# Transmission through the symmetric Eckart barrier

The symmetric Eckart barrier is the potential $V_0\,\mathrm{sech}^2(x/L)$. A change of variable turns its Schrödinger equation into the hypergeometric equation, and the transmission probability follows in closed form as equation (17). That formula in turn gives a high-barrier form with an explicit remainder, and the tunnelling correction to a thermal rate.

## 1. Premises and conventions

**Premise 1.** A particle of constant mass $m$ moves along one coordinate $x$ and exchanges no energy with other degrees of freedom. Its stationary states, with time dependence $e^{-iEt/\hbar}$, obey

$$-\frac{\hbar^2}{2m}\,\frac{d^2\psi}{dx^2}+V(x)\,\psi=E\,\psi . \tag{1}$$

**Premise 2.** The potential is

$$V(x)=V_0\,\mathrm{sech}^2(x/L),\qquad V_0>0,\quad L>0 . \tag{2}$$

Energies are measured from the common limit of $V$ at $x\to\pm\infty$. The potential falls to $V_0/2$ where $\cosh(x/L)=\sqrt2$, so its full width at half maximum is $w=2L\,\mathrm{arcosh}\sqrt2$.

**Premise 3.** The particle arrives from the left with energy $E>0$ and wavenumber $k=\sqrt{2mE}/\hbar$, and no wave arrives from the right. With the time dependence chosen above, $e^{ikx}$ travels to the right. Equation (1) is linear, so we are free to give the transmitted wave unit amplitude:

$$\psi\to\begin{cases}A\,e^{ikx}+B\,e^{-ikx}, & x\to-\infty,\\ e^{ikx}, & x\to+\infty .\end{cases} \tag{3}$$

Here $A$ is the incident amplitude and $B$ the reflected amplitude.

Probabilities are defined as ratios of the current $j=(\hbar/m)\,\mathrm{Im}(\psi^*\,d\psi/dx)$. On the right, $j=\hbar k/m$. On the left, the cross terms between the two waves contribute a real quantity to $\psi^*\,d\psi/dx$, which leaves $j=(\hbar k/m)(|A|^2-|B|^2)$. Dividing the transmitted and reflected currents by the incident current gives the transmission and reflection probabilities,

$$P=\frac{1}{|A|^2},\qquad R=\frac{|B|^2}{|A|^2}. \tag{4}$$

Because $V$ is real, equation (1) gives $dj/dx=0$. The amplitudes must therefore satisfy $|A|^2-|B|^2=1$, which is the statement $P+R=1$. We compute $A$ and $B$ separately below and use this relation as a check.

## 2. Dimensionless form and the barrier frequency

Define

$$y=\frac{x}{L},\qquad q=kL,\qquad \lambda=\frac{2mV_0L^2}{\hbar^2},\qquad \varepsilon=\frac{E}{V_0}=\frac{q^2}{\lambda}.$$

Multiplying (1) by $-2mL^2/\hbar^2$ gives

$$\frac{d^2\psi}{dy^2}+\left(q^2-\lambda\,\mathrm{sech}^2y\right)\psi=0 . \tag{5}$$

The transmission thus depends on two numbers: the reduced wavenumber $q$ and the barrier strength $\lambda$.

The barrier frequency $\omega$ is defined by matching the top of the barrier to the inverted parabola $V_0-\tfrac12m\omega^2x^2$. Since $\mathrm{sech}^2y=1-y^2+O(y^4)$, the quadratic term of (2) is $-V_0x^2/L^2$, and

$$\omega^2=\frac{2V_0}{mL^2}. \tag{6}$$

We measure the barrier height against $\hbar\omega$ through the parameter $\alpha=2\pi V_0/(\hbar\omega)$. Inserting (6), and using $q=\sqrt{\lambda\varepsilon}$ for the second relation, we find

$$\alpha=\frac{\pi L\sqrt{2mV_0}}{\hbar}=\pi\sqrt\lambda,\qquad \pi q=\alpha\sqrt\varepsilon . \tag{7}$$

## 3. Reduction to the hypergeometric equation

**Step 1: remove the transmitted wave.** Write $\psi=e^{iqy}f$, so that the condition on the right in (3) becomes $f\to1$. Two differentiations give

$$\frac{d^2\psi}{dy^2}=e^{iqy}\left(\frac{d^2f}{dy^2}+2iq\,\frac{df}{dy}-q^2f\right).$$

The last term cancels the $q^2$ in (5), and what remains is

$$\frac{d^2f}{dy^2}+2iq\,\frac{df}{dy}-\lambda\,\mathrm{sech}^2y\;f=0 .$$

**Step 2: map the line onto a finite interval.** Introduce

$$z=\frac{1-\tanh y}{2}=\frac{1}{1+e^{2y}} . \tag{8}$$

This variable decreases monotonically from $z=1$ at the far left to $z=0$ at the far right. Since $1-z=(1+\tanh y)/2$, the product $4z(1-z)$ equals $1-\tanh^2y$. Hence

$$\mathrm{sech}^2y=4z(1-z),\qquad \frac{dz}{dy}=-2z(1-z). \tag{9}$$

With primes denoting derivatives with respect to $z$, the chain rule gives

$$\frac{df}{dy}=-2z(1-z)\,f',$$

$$\frac{d^2f}{dy^2}=4z(1-z)\left[z(1-z)\,f''+(1-2z)\,f'\right].$$

Each of the three terms in the equation for $f$ now carries the factor $4z(1-z)$, which is nonzero for $0<z<1$. Dividing it out leaves

$$z(1-z)\,f''+(1-iq-2z)\,f'-\lambda f=0 . \tag{10}$$

**Step 3: identify the parameters.** Gauss's hypergeometric equation is

$$z(1-z)\,f''+\left[c-(a+b+1)z\right]f'-ab\,f=0 .$$

It coincides with (10) when $c=1-iq$, $a+b=1$ and $ab=\lambda$. The last two conditions make $a$ and $b$ the roots of $s^2-s+\lambda=0$, so

$$a=\tfrac12+i\nu,\qquad b=\tfrac12-i\nu,\qquad c=1-iq,\qquad \nu=\sqrt{\lambda-\tfrac14}. \tag{11}$$

For $\lambda\ge\tfrac14$ the parameter $\nu$ is real. For $0<\lambda<\tfrac14$ we write $\nu=i\eta$, where $\eta=\sqrt{\tfrac14-\lambda}$ lies strictly between $0$ and $\tfrac12$. Changing the sign of $\nu$ exchanges $a$ and $b$ and leaves the equation as it is, so the choice of square root does not affect the solution. Sections 4 and 5 cover both ranges of $\lambda$.

## 4. The scattering state

**Step 4: select the solution on the right.** The hypergeometric function is defined for $|z|<1$ by

$${}_2F_1(a,b;c;z)=\sum_{n=0}^{\infty}\frac{(a)_n(b)_n}{(c)_n}\,\frac{z^n}{n!},$$

where $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$. It equals $1$ at $z=0$. Because $q>0$, the parameter $c$ is not an integer, and (10) has the two independent solutions

$$f_1={}_2F_1(a,b;c;z),$$

$$f_2=z^{1-c}\,{}_2F_1(a-c+1,\,b-c+1;\,2-c;\,z).$$

As $y\to+\infty$, equation (8) gives $z\simeq e^{-2y}$. Then $f_1\to1$, while $f_2\simeq z^{iq}\simeq e^{-2iqy}$. After multiplication by $e^{iqy}$, the first solution is the transmitted wave $e^{iqy}$ and the second is a wave $e^{-iqy}$ arriving from the right. Premise 3 excludes the second and fixes the coefficient of the first, so

$$\psi=e^{iqy}\,{}_2F_1\!\left(\tfrac12+i\nu,\,\tfrac12-i\nu;\,1-iq;\,z\right). \tag{12}$$

**Step 5: carry the solution to the left.** The far left corresponds to $z\to1$, so we need (12) as an expansion in $1-z$. Gauss's connection formula provides it. For $0<z<1$, with $c-a-b$ not an integer and $c$ not zero or a negative integer,

$$\begin{aligned}{}_2F_1(a,b;c;z)={}&\frac{\Gamma(c)\,\Gamma(c-a-b)}{\Gamma(c-a)\,\Gamma(c-b)}\;{}_2F_1(a,b;\,a+b-c+1;\,1-z)\\ &+\frac{\Gamma(c)\,\Gamma(a+b-c)}{\Gamma(a)\,\Gamma(b)}\,(1-z)^{c-a-b}\;{}_2F_1(c-a,c-b;\,c-a-b+1;\,1-z).\end{aligned} \tag{13}$$

Here $c-a-b=-iq$ and $c=1-iq$, so both conditions hold for every $E>0$.

As $y\to-\infty$, we have $1-z=1/(1+e^{-2y})\simeq e^{2y}$. Both hypergeometric functions on the right of (13) tend to $1$, and the power becomes $(1-z)^{-iq}\simeq e^{-2iqy}$. Multiplying by $e^{iqy}$ turns the first line of (13) into a multiple of $e^{iqy}$ and the second line into a multiple of $e^{-iqy}$. Since $qy=kx$, comparison with (3) gives

$$A=\frac{\Gamma(1-iq)\,\Gamma(-iq)}{\Gamma\!\left(\tfrac12-iq-i\nu\right)\Gamma\!\left(\tfrac12-iq+i\nu\right)},\qquad B=\frac{\Gamma(1-iq)\,\Gamma(iq)}{\Gamma\!\left(\tfrac12+i\nu\right)\Gamma\!\left(\tfrac12-i\nu\right)}. \tag{14}$$

The arguments in the denominators have real part $\tfrac12$ or $\tfrac12\pm\eta$, which is positive, and those in the numerators are not real. No argument falls on a pole of the gamma function, and the gamma function has no zeros, so $A$ and $B$ are finite and nonzero.

## 5. From amplitudes to the probability

**Step 6: reduce the gamma functions.** We use two properties: $\Gamma(s)^*=\Gamma(s^*)$, and Euler's reflection formula $\Gamma(s)\Gamma(1-s)=\pi/\sin\pi s$, valid for non-integer $s$. Setting first $s=iq$ and then $s=\tfrac12+iu$ gives

$$\Gamma(iq)\,\Gamma(1-iq)=\frac{\pi}{i\sinh\pi q},\qquad \Gamma\!\left(\tfrac12+iu\right)\Gamma\!\left(\tfrac12-iu\right)=\frac{\pi}{\cosh\pi u}. \tag{15}$$

The second relation holds for complex $u$ as well, provided $\cosh\pi u\neq0$.

The numerator and denominator of $B$ are the two products in (15), with $u=\nu$. Therefore

$$B=-i\,\frac{\cosh\pi\nu}{\sinh\pi q}.$$

The numerator of $A$ differs from that of $B$ by having $\Gamma(-iq)$ in place of $\Gamma(iq)$. These two factors are complex conjugates, so the numerator of $A$ has modulus $\pi/\sinh\pi q$.

Call the denominator of $A$ in (14) $D$. Complex conjugation sends $\nu$ to $\nu$ when $\nu$ is real and to $-\nu$ when it is imaginary. Since $D$ is even in $\nu$, both cases give

$$D^*=\Gamma\!\left(\tfrac12+iq+i\nu\right)\Gamma\!\left(\tfrac12+iq-i\nu\right).$$

The four factors of $DD^*$ pair up according to (15), once with $u=q+\nu$ and once with $u=q-\nu$:

$$|D|^2=\frac{\pi^2}{\cosh\pi(q+\nu)\,\cosh\pi(q-\nu)} .$$

The addition theorem for the hyperbolic cosine, followed by the double-angle formulas, converts the product into a sum:

$$\cosh\pi(q+\nu)\,\cosh\pi(q-\nu)=\tfrac12\left(\cosh2\pi q+\cosh2\pi\nu\right)=\sinh^2\pi q+\cosh^2\pi\nu .$$

Dividing the squared modulus of the numerator by $|D|^2$, we obtain

$$|A|^2=\frac{\sinh^2\pi q+\cosh^2\pi\nu}{\sinh^2\pi q}. \tag{16}$$

The quantity $\cosh\pi\nu$ is real in both ranges of $\lambda$, so $|B|^2=\cosh^2\pi\nu/\sinh^2\pi q$. Subtraction gives $|A|^2-|B|^2=1$, as current conservation requires.

**Step 7: the result.** Insert (16) into (4) and restore $q=kL$ and $\nu=\tfrac12\sqrt{4\lambda-1}$:

$$\boxed{\;P(E)=\frac{\sinh^2(\pi kL)}{\sinh^2(\pi kL)+\cosh^2\!\left[\dfrac{\pi}{2}\sqrt{\dfrac{8mV_0L^2}{\hbar^2}-1}\,\right]}\;} \tag{17}$$

Under Premises 1 to 3 this holds for every $E>0$, below and above the top of the barrier. When $8mV_0L^2/\hbar^2<1$, the square root is imaginary and the hyperbolic cosine is to be read as

$$\cos\pi\eta=\cos\!\left[\frac{\pi}{2}\sqrt{1-\frac{8mV_0L^2}{\hbar^2}}\,\right].$$

By (7), the same result in terms of $\alpha$ and the reduced energy is

$$P=\frac{\sinh^2(\alpha\sqrt\varepsilon)}{\sinh^2(\alpha\sqrt\varepsilon)+\cosh^2\sigma},\qquad \sigma=\pi\nu=\sqrt{\alpha^2-\frac{\pi^2}{4}} . \tag{18}$$

The parameter $\sigma$ is real for $\alpha\ge\pi/2$.

## 6. Properties of the result

**Dependence on energy.** The term $\cosh^2\sigma$ does not depend on $E$. It is positive in both ranges of $\lambda$, because $\eta<\tfrac12$ keeps $\cos\pi\eta$ above zero. The term $\sinh^2(\alpha\sqrt\varepsilon)$ increases strictly from zero to infinity. Hence $P$ rises monotonically from $0$ to $1$, and some reflection remains at every finite energy. Close to threshold, where $\alpha\sqrt\varepsilon\ll1$ and $\alpha\sqrt\varepsilon\ll\cosh\sigma$, expanding the hyperbolic sine gives $P\simeq\alpha^2\varepsilon/\cosh^2\sigma$, which is linear in $E$.

**Energy of half transmission.** The two terms in the denominator of (18) are equal, and $P=\tfrac12$, at

$$E_{1/2}=V_0\left[\frac{\mathrm{arsinh}(\cosh\sigma)}{\alpha}\right]^2 . \tag{19}$$

For real $\sigma$ we have $\cosh\sigma-\sinh\sigma=e^{-\sigma}$, and the slope of $\sinh$ beyond $\sigma$ is at least $\cosh\sigma$. By the mean value theorem, $\mathrm{arsinh}(\cosh\sigma)$ exceeds $\sigma$ by less than $e^{-\sigma}/\cosh\sigma$, which is itself less than $2e^{-2\sigma}$. For large $\sigma$, therefore,

$$E_{1/2}\simeq V_0\,\frac{\sigma^2}{\alpha^2}=V_0-\frac{\hbar^2}{8mL^2},$$

so a high barrier transmits half of the incident flux at an energy below its top.

**Thin-barrier limit.** Let $L\to0$ at fixed energy and fixed area $g=\int V\,dx=2V_0L$. Then $\lambda=mgL/\hbar^2$ tends to zero, $\eta=\tfrac12-\lambda+O(\lambda^2)$, and $\cos\pi\eta=\pi\lambda+O(\lambda^2)$. Since also $\sinh\pi kL\simeq\pi kL$, the length $L$ cancels from (17) and

$$P\to\frac{1}{1+\left(mg/\hbar^2k\right)^2}.$$

This limit can be checked without hypergeometric functions. For a point barrier of area $g$ at the origin, $\psi$ is continuous, and integrating (1) across the origin shows that $d\psi/dx$ jumps by $2mg\,\psi(0)/\hbar^2$. Applied to (3), these conditions read $A+B=1$ and $ik(1-A+B)=2mg/\hbar^2$. They give $A=1+img/(\hbar^2k)$, and (4) returns the same probability.

## 7. The high-barrier form

Take $\alpha>\pi/2$, so that $\sigma$ is real and positive. Dividing the numerator and denominator of (18) by the numerator gives $P=1/(1+e^{\Phi})$, with $e^{\Phi}=\cosh^2\sigma/\sinh^2(\alpha\sqrt\varepsilon)$. Taking the growing exponential out of each hyperbolic function gives

$$\Phi=2\sigma-2\alpha\sqrt\varepsilon+2\ln\!\left(1+e^{-2\sigma}\right)-2\ln\!\left(1-e^{-2\alpha\sqrt\varepsilon}\right). \tag{20}$$

To separate the leading terms of $2\sigma$, start from $(\alpha-\sigma)(\alpha+\sigma)=\pi^2/4$. It gives

$$2(\alpha-\sigma)=\frac{\pi^2}{2(\alpha+\sigma)}=\frac{\pi^2}{4\alpha}+\frac{\pi^2(\alpha-\sigma)}{4\alpha(\alpha+\sigma)} .$$

Using the same relation once more, to replace $\alpha-\sigma$ in the last term, yields the identity

$$2\sigma=2\alpha-\frac{\pi^2}{4\alpha}-\frac{\pi^4}{16\,\alpha\,(\alpha+\sigma)^2}. \tag{21}$$

The exponent therefore splits as $\Phi=\Phi_0+\Delta$, where

$$\begin{aligned}\Phi_0&=2\alpha\left(1-\sqrt\varepsilon\right)-\frac{\pi^2}{4\alpha},\\ \Delta&=-\frac{\pi^4}{16\,\alpha\,(\alpha+\sigma)^2}+2\ln\!\left(1+e^{-2\sigma}\right)-2\ln\!\left(1-e^{-2\alpha\sqrt\varepsilon}\right).\end{aligned} \tag{22}$$

Dropping the remainder $\Delta$ defines the asymptotic form

$$\boxed{\;P_{\rm as}(E)=\frac{1}{1+\exp\!\left[2\alpha\left(1-\sqrt{E/V_0}\right)-\dfrac{\pi^2}{4\alpha}\right]}\;} \tag{23}$$

Its error is controlled by $\Delta$. The function $\ln[1/(1+e^{\Phi})]$ has slope $-e^{\Phi}/(1+e^{\Phi})$, which lies between $-1$ and $0$. By the mean value theorem, $\ln(P_{\rm as}/P)$ has the sign of $\Delta$ and obeys

$$\left|\ln\frac{P_{\rm as}}{P}\right|\le|\Delta| . \tag{24}$$

The three terms of $\Delta$ now fix the range of validity. For large $\alpha$, the first tends to $-\pi^4/(64\alpha^3)$, and the second is smaller than $2e^{-2\sigma}$. The third depends on energy: it behaves as $2e^{-2\alpha\sqrt\varepsilon}$ when $\alpha\sqrt\varepsilon$ is large, and it diverges as $E\to0$. All three are small under the two conditions

$$\alpha\gg1\qquad\text{and}\qquad \alpha\sqrt{E/V_0}=\pi kL\gg1 .$$

The second condition is needed however high the barrier is, because $P$ vanishes at threshold while $P_{\rm as}$ tends to a positive constant there.

As $\alpha\to\infty$ at fixed $\varepsilon>0$, the remainder vanishes, while $\Phi_0$ tends to $+\infty$ for $\varepsilon<1$ and to $-\infty$ for $\varepsilon>1$. The transmission then becomes the classical step at $E=V_0$.

### The exponent as a barrier action

For $0<E<V_0$, define the reduced action between the two turning points, at which $V=E$:

$$\theta=\frac1\hbar\int\sqrt{2m(V-E)}\,dx=\sqrt\lambda\;J(\varepsilon),\qquad J(\varepsilon)=\int_{-y_0}^{y_0}\sqrt{\mathrm{sech}^2y-\varepsilon}\;dy ,$$

where $\cosh y_0=1/\sqrt\varepsilon$. The integrand vanishes at both limits, so differentiating with respect to $\varepsilon$ produces no boundary terms. With the substitution $v=\sinh y$ and $v_0=\sqrt{(1-\varepsilon)/\varepsilon}$,

$$\frac{dJ}{d\varepsilon}=-\frac12\int_{-y_0}^{y_0}\frac{\cosh y\;dy}{\sqrt{1-\varepsilon\cosh^2y}}=-\frac{1}{2\sqrt\varepsilon}\int_{-v_0}^{v_0}\frac{dv}{\sqrt{v_0^2-v^2}}=-\frac{\pi}{2\sqrt\varepsilon}.$$

The turning points merge at $\varepsilon=1$, so $J(1)=0$. Integrating from there gives $J=\pi(1-\sqrt\varepsilon)$, and with (7),

$$\theta=\alpha\left(1-\sqrt\varepsilon\right). \tag{25}$$

The exponent in (23) is thus $\Phi_0=2\theta-\pi^2/(4\alpha)$. Where $\Phi_0\gg1$, equation (23) reduces to $e^{-2\theta}$ multiplied by the energy-independent factor $e^{\pi^2/(4\alpha)}$.

The identity $2(1-\sqrt\varepsilon)=(1-\varepsilon)+(1-\sqrt\varepsilon)^2$, together with the definition of $\alpha$, puts the exponent in a form suited to energies near the top:

$$\Phi_0=\frac{2\pi(V_0-E)}{\hbar\omega}+\alpha\left(1-\sqrt\varepsilon\right)^2-\frac{\pi^2}{4\alpha}. \tag{26}$$

If $\alpha\to\infty$ with $(V_0-E)/\hbar\omega$ held fixed, then $1-\varepsilon$ is of order $1/\alpha$, and so are the last two terms of (26). In that limit $P\to1/\{1+\exp[2\pi(V_0-E)/\hbar\omega]\}$, in which the shape of the barrier enters through the curvature at its top.

## 8. The thermal tunnelling correction

**Premise 4.** The incident particles have a Boltzmann distribution at temperature $T$: their density in the interval $dk$ is proportional to $e^{-\beta E}\,dk$, with $\beta=1/(k_BT)$.

Each interval contributes to the flux in proportion to its velocity $\hbar k/m$, and $(\hbar k/m)\,dk=dE/\hbar$. The transmitted flux is therefore proportional to $\int_0^\infty P(E)\,e^{-\beta E}\,dE$.

A classical particle reaches $x=0$ if $E>V_0$, and it does not return, because the force beyond the top points away from the barrier. The classical transition-state flux through $x=0$ is thus the same integral with $P$ replaced by a unit step at $V_0$, which gives $e^{-\beta V_0}/\beta$. The tunnelling correction $\kappa$ is the ratio of the quantum flux to the classical flux:

$$\kappa(T)=\beta\,e^{\beta V_0}\int_0^\infty P(E)\,e^{-\beta E}\,dE=\beta V_0\int_0^\infty P\,e^{-\beta V_0(\varepsilon-1)}\,d\varepsilon . \tag{27}$$

Splitting the integral at $\varepsilon=1$ gives $\kappa=\kappa_<+\kappa_>$, the contributions from below and above the top. The weight $\beta V_0\,e^{-\beta V_0(\varepsilon-1)}$ integrates to $1$ over $\varepsilon>1$, so $\kappa_>$ is an average of $P$ over energies above the barrier. Since $P$ is increasing and less than $1$, it follows that $P(V_0)<\kappa_><1$. Any excess of $\kappa$ over $1$ therefore comes from tunnelling.

## 9. Numerical illustration: a graded AlGaAs barrier

Consider a model of a graded AlGaAs layer in which the conduction-band edge follows (2), with a full width at half maximum $w$ = 3 nm. We assume a barrier height $V_0$ = 0.3 eV and a single parabolic band with an assumed effective mass of 0.07 times the free-electron mass, the same at every position. The model has no applied bias, space charge or scattering. All numbers below belong to this model.

Because the mass is constant and the potential does not vary in the plane of the layer, the wavefunction factorises into an in-plane plane wave and a solution of (1). Here $E$ is the energy of motion normal to the layer. The Boltzmann factor of the in-plane motion is common to the quantum and classical fluxes and cancels from (27).

The width relation of Section 1 and equations (6), (7) and (18) give the barrier parameters:

| Quantity | Value |
|---|---|
| $L=w/(2\,\mathrm{arcosh}\sqrt2)$ | 1.70 nm |
| $\lambda$ | 1.60 |
| $\hbar\omega$ | 475 meV |
| $\alpha$ | 3.97 |
| $\sigma$ | 3.65 |
| $\cosh^2\sigma$ | 367 |

Since $\alpha>\pi/2$, the results of Section 7 apply. The next table lists $P$ from (18), $P_{\rm as}$ from (23) and the remainder $\Delta$ from (22).

| $E$ (meV) | $\pi kL$ | $P$ | $P_{\rm as}$ | $P_{\rm as}/P$ | $\Delta$ |
|---|---|---|---|---|---|
| 10 | 0.725 | 0.00170 | 0.00282 | 1.663 | 0.5099 |
| 50 | 1.62 | 0.0158 | 0.0167 | 1.055 | 0.0547 |
| 100 | 2.29 | 0.0613 | 0.0610 | 0.996 | -0.0045 |
| 200 | 3.24 | 0.307 | 0.303 | 0.985 | -0.0220 |
| 300 | 3.97 | 0.656 | 0.651 | 0.992 | -0.0244 |
| 400 | 4.58 | 0.867 | 0.864 | 0.997 | -0.0249 |

In the first row $\pi kL<1$, so the second condition of Section 7 is violated, and the asymptotic form is too large by a factor of 1.66. By 100 meV the remainder has become negative. According to (22) it then continues to decrease, towards the limit −0.0251 set by its two energy-independent terms. The bound (24) therefore shows that $P$ exceeds $P_{\rm as}$ by no more than 2.54 % at any energy from 100 meV upwards.

The exact transmission (18) and the asymptotic form (23) are compared in the figure as functions of energy, on logarithmic axes, for the model barrier with $V_0$ = 0.3 eV and $\alpha$ = 3.97. The two curves nearly coincide from well below the top of the barrier upwards, but separate as the energy falls towards 19 meV, where $\pi kL=1$. At still lower energies $P$ becomes linear in $E$, while $P_{\rm as}$ levels off towards a positive constant.

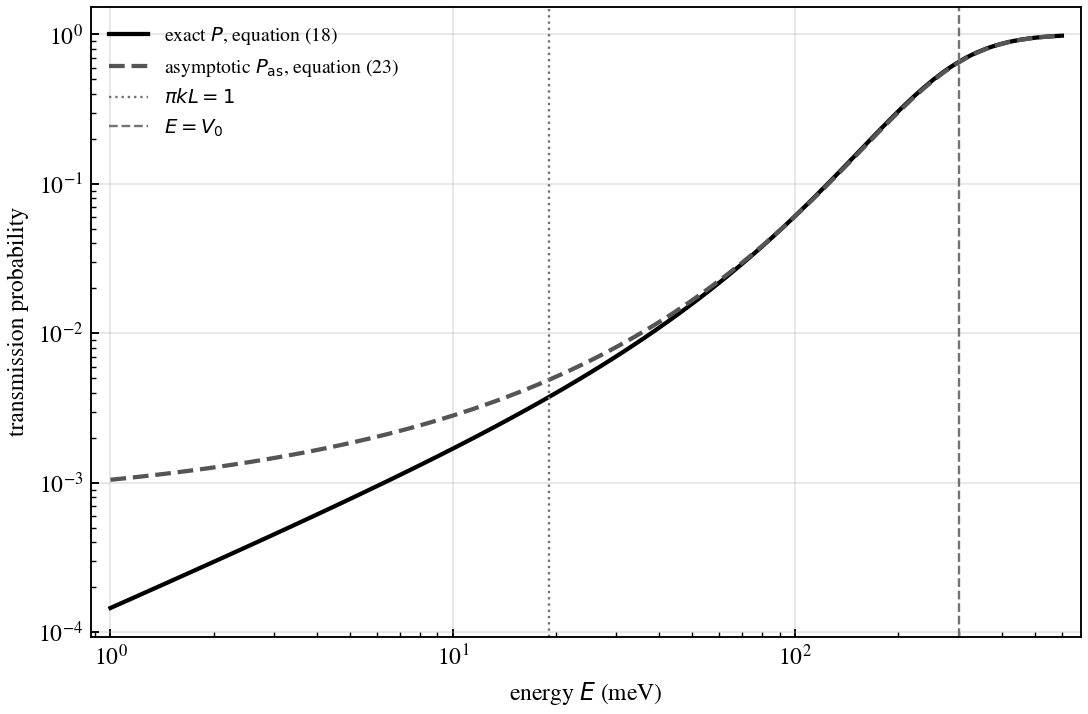

At the top of the barrier the transmission is 0.656. Equation (19) places half transmission at 253.2 meV, and the large-$\sigma$ expression $V_0-\hbar^2/(8mL^2)$ gives 253.0 meV.

For Boltzmann-distributed electrons at $T$ = 300 K, the reduced barrier height is $\beta V_0$ = 11.6. Numerical integration of (27) with the transmission (18) gives $\kappa$ = 1010. The part from above the top is $\kappa_>$ = 0.722, which lies between $P(V_0)$ and $1$ as Section 8 requires. Electrons with $E<V_0$ thus carry 99.93 % of the thermal flux through the model barrier.